# How fast is the slow-wave mode of a metal-oxide-silicon line?

**Question**

A wide metal strip lies on 1 µm of oxide, on 200 µm of silicon with a conductivity of 10 S/m, and the silicon sits on a metal ground plane. Suppose the silicon screens the electric field of a signal but not its magnetic field. What is the wave velocity, and why does the silicon thickness enter if the electric field is kept out of the silicon? Does the result apply at 100 MHz?

---

**Answer**

In the limit you describe, with oxide thickness $b$, silicon thickness $h$ and oxide relative permittivity $\varepsilon_r$,

$$v_0=\frac{c}{\sqrt{\varepsilon_r\,(1+h/b)}} .$$

The voltage drops across $b$, while the magnetic flux fills $b+h$. The derivation below also gives the condition for screening, which involves $h/b$ as well as the conductivity. Your line at 100 MHz meets the magnetic condition well, but the electric one only partly.

## Premises and conventions

- The strip and the ground plane are perfect conductors.
- The strip is much wider than $b+h$. I drop fringing and take the fields as independent of the coordinate $y$ across the width.
- Both layers are uniform, linear and nonmagnetic.
- Fields vary as $e^{i(\omega t-\beta z)}$, with $z$ along the line. A decaying forward wave has $\operatorname{Re}\beta>0$ and $\operatorname{Im}\beta<0$.
- The coordinate $x$ runs upward from the ground plane. Silicon fills $0<x<h$ and oxide fills $h<x<h+b$.

The permittivities are

$$\varepsilon_1=\varepsilon_0\varepsilon_r,\qquad \varepsilon_2=\varepsilon_0\varepsilon_s-\frac{i\sigma}{\omega},$$

where $\varepsilon_s$ is the relative permittivity of the silicon lattice and $\sigma$ its conductivity. The imaginary term puts the conduction current $\sigma\mathbf E$ into $i\omega\varepsilon_2\mathbf E$.

## Step 1: One relation from Maxwell's equations

The mode has components $H_y$, $E_x$ and $E_z$. In each layer, with permittivity $\varepsilon$, Ampère's law gives

$$-\partial_z H_y=i\omega\varepsilon E_x,\qquad \partial_x H_y=i\omega\varepsilon E_z ,$$

and Faraday's law gives

$$\partial_z E_x-\partial_x E_z=-i\omega\mu_0H_y .$$

Since $\partial_z=-i\beta$, the first equation yields

$$E_x=\frac{\beta H_y}{\omega\varepsilon}.$$

Now integrate Faraday's law over $x$ from the ground plane to the strip. The tangential field $E_z$ is continuous at the oxide-silicon interface and vanishes at both perfect conductors, so the integral of $\partial_xE_z$ is zero. What remains is

$$\beta^2\int_0^{b+h}\frac{H_y}{\varepsilon}\,dx=\omega^2\mu_0\int_0^{b+h}H_y\,dx .\tag{1}$$

## Step 2: What "magnetically transparent" means

Substituting both electric components into Faraday's law gives, in layer $j$,

$$\partial_x^2H_y=-k_j^2H_y,\qquad k_j^2=\omega^2\mu_0\varepsilon_j-\beta^2 .$$

Because $E_z=0$ at the plates, $\partial_xH_y=0$ there. The field is therefore proportional to $\cos(k_2x)$ in the silicon and to $\cos[k_1(b+h-x)]$ in the oxide. For small arguments its relative change across a layer of thickness $d_j$ is $|k_jd_j|^2/2$ to leading order. If

$$|k_1b|^2\ll1,\qquad |k_2h|^2\ll1,$$

then $H_y$ is nearly constant from ground plane to strip, and it cancels from (1):

$$\beta^2=\omega^2\mu_0\,\frac{b+h}{b/\varepsilon_1+h/\varepsilon_2}.\tag{2}$$

The conduction part of $\omega^2\mu_0\varepsilon_2$ is $-i\omega\mu_0\sigma=-2i/\delta^2$, where

$$\delta=\sqrt{\frac{2}{\omega\mu_0\sigma}}$$

is the skin depth of the silicon. In the silicon, the condition $|k_2h|^2\ll1$ is thus met if $h\ll\delta$ and the other terms in $k_2^2h^2$ are small as well.

## Step 3: What "electrically screened" means

The expression for $E_x$ shows that $\varepsilon E_x$ is the same in both layers when $H_y$ is uniform. The ratio of the voltage across the silicon to that across the oxide is therefore

$$r=\frac{E_{x,2}\,h}{E_{x,1}\,b}=\frac{\varepsilon_1h}{\varepsilon_2b}.$$

With this ratio, (2) becomes

$$\beta^2=\frac{\beta_0^2}{1+r},\qquad \beta_0=\omega\sqrt{\mu_0\varepsilon_1\left(1+\frac hb\right)}.\tag{3}$$

Screening means $|r|\ll1$. Since $|\varepsilon_2|\ge\sigma/\omega$, a sufficient condition is

$$s\equiv\frac{\omega\varepsilon_1h}{\sigma b}\ll1 .$$

A weak field in the silicon is not enough by itself, because a thick silicon layer multiplies that field by a long path.

## Step 4: The slow-wave velocity

As $r\to0$, (3) gives $\beta\to\beta_0$. With $\mu_0\varepsilon_0=1/c^2$,

$$\boxed{v_0=\frac{\omega}{\beta_0}=\frac{c}{\sqrt{\varepsilon_r(1+h/b)}}}$$

For frequency-independent $\varepsilon_r$, $\beta_0$ is proportional to $\omega$, so phase and group velocity coincide in this limit.

The line constants tell the same story. For a strip of width $w$, the current is $I=H_yw$ in magnitude and the flux per length is $\mu_0H_y(b+h)$. The voltage in the screened limit is $E_{x,1}b$, and the charge per length is $\varepsilon_1E_{x,1}w$. Hence

$$L'=\frac{\mu_0(b+h)}{w},\qquad C'=\frac{\varepsilon_1w}{b},\qquad \frac1{\sqrt{L'C'}}=v_0 .$$

Silicon thickness raises the inductance without lowering the capacitance. That is why the wave is slower than $c/\sqrt{\varepsilon_r}$ by the factor $\sqrt{1+h/b}$.

## Step 5: Incomplete screening

For $\sigma\gg\omega\varepsilon_0\varepsilon_s$, the voltage ratio reduces to $r=is$. Then

$$\frac{\beta}{\beta_0}=\frac1{\sqrt{1+is}} .$$

To take the real part, write $u=\sqrt{1+s^2}=|1+is|$. The square root of $1+is$ has real part $\sqrt{(u+1)/2}$, and its reciprocal is its complex conjugate divided by $u$. The phase velocity $v_p=\omega/\operatorname{Re}\beta$ is therefore

$$\frac{v_p}{v_0}=u\sqrt{\frac{2}{1+u}}=1+\frac38s^2+\dots\tag{4}$$

The attenuation constant is $\alpha=-\operatorname{Im}\beta$, and expanding $(1+is)^{-1/2}$ to first order gives $\alpha/\beta_0=s/2+\dots$ Incomplete screening thus changes the velocity in second order, but causes loss in first order.

## Numerical illustration

Take your dimensions, $\sigma$ = 10 S/m and a frequency of 100 MHz. I treat the oxide as a model layer with an assumed relative permittivity $\varepsilon_r$ = 3.9. For silicon, the compiled static dielectric constant is $\varepsilon_s$ = 11.7 at 300 K (Ioffe Institute).

**Magnetic condition.** The skin depth is 15.9 mm, against a silicon thickness of 0.2 mm. With $\beta$ from (2), the relative change of $H_y$ across the silicon, $|k_2h|^2/2$, is 1.4 × 10⁻⁴. The change across the oxide is smaller still, so a uniform $H_y$ is consistent with the solution.

**Electric condition.** The ratio $\omega\varepsilon_0\varepsilon_s/\sigma$ is 0.0065, so conduction dominates displacement current in the silicon. The screening parameter, however, is $s$ = 0.434. The silicon still carries an appreciable part of the voltage.

**Velocity.** The fully screened formula gives

$v_0$ = 1.07 × 10⁷ m/s,

which is slower than $c/\sqrt{\varepsilon_r}$ by a factor of 14.2. Keeping the complete complex $\varepsilon_2$ in (2) gives

$v_p$ = 1.14 × 10⁷ m/s,

which is 6.7 percent above $v_0$. The amplitude falls by a factor $e$ over 87.9 mm, compared with a wavelength of 114 mm.

For this model line at 100 MHz, the slow-wave formula therefore gives the velocity to within ten percent, while the incomplete screening appears as a substantial attenuation.

The plot below shows $v_p/v_0$ from (2) against frequency for your conductivity and for 100 S/m, with the layer thicknesses and relative permittivities held at the values above. At low frequency both curves lie at the fully screened limit, and they rise above it as screening fails. The more conductive silicon keeps the wave slow up to higher frequencies.

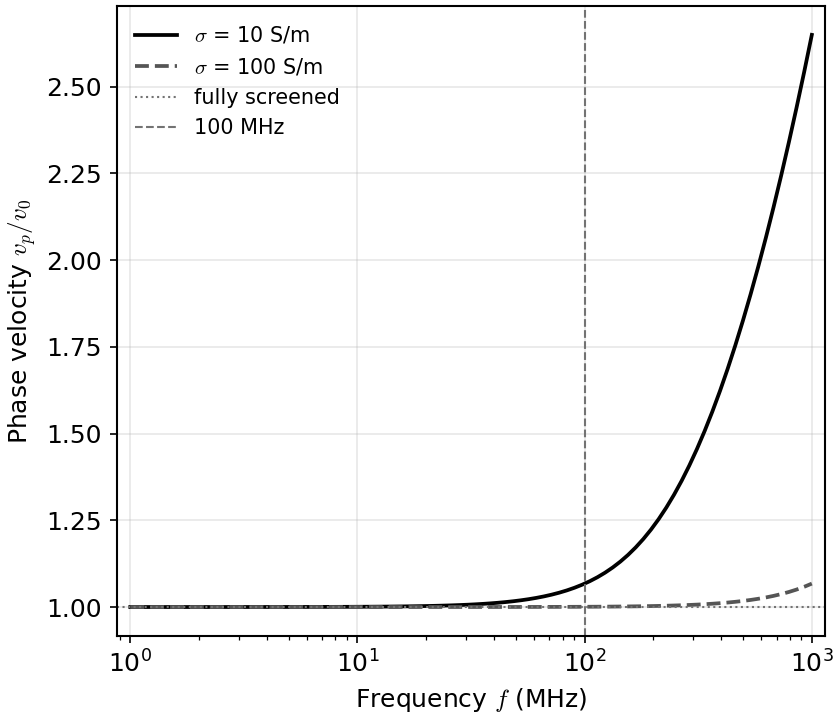

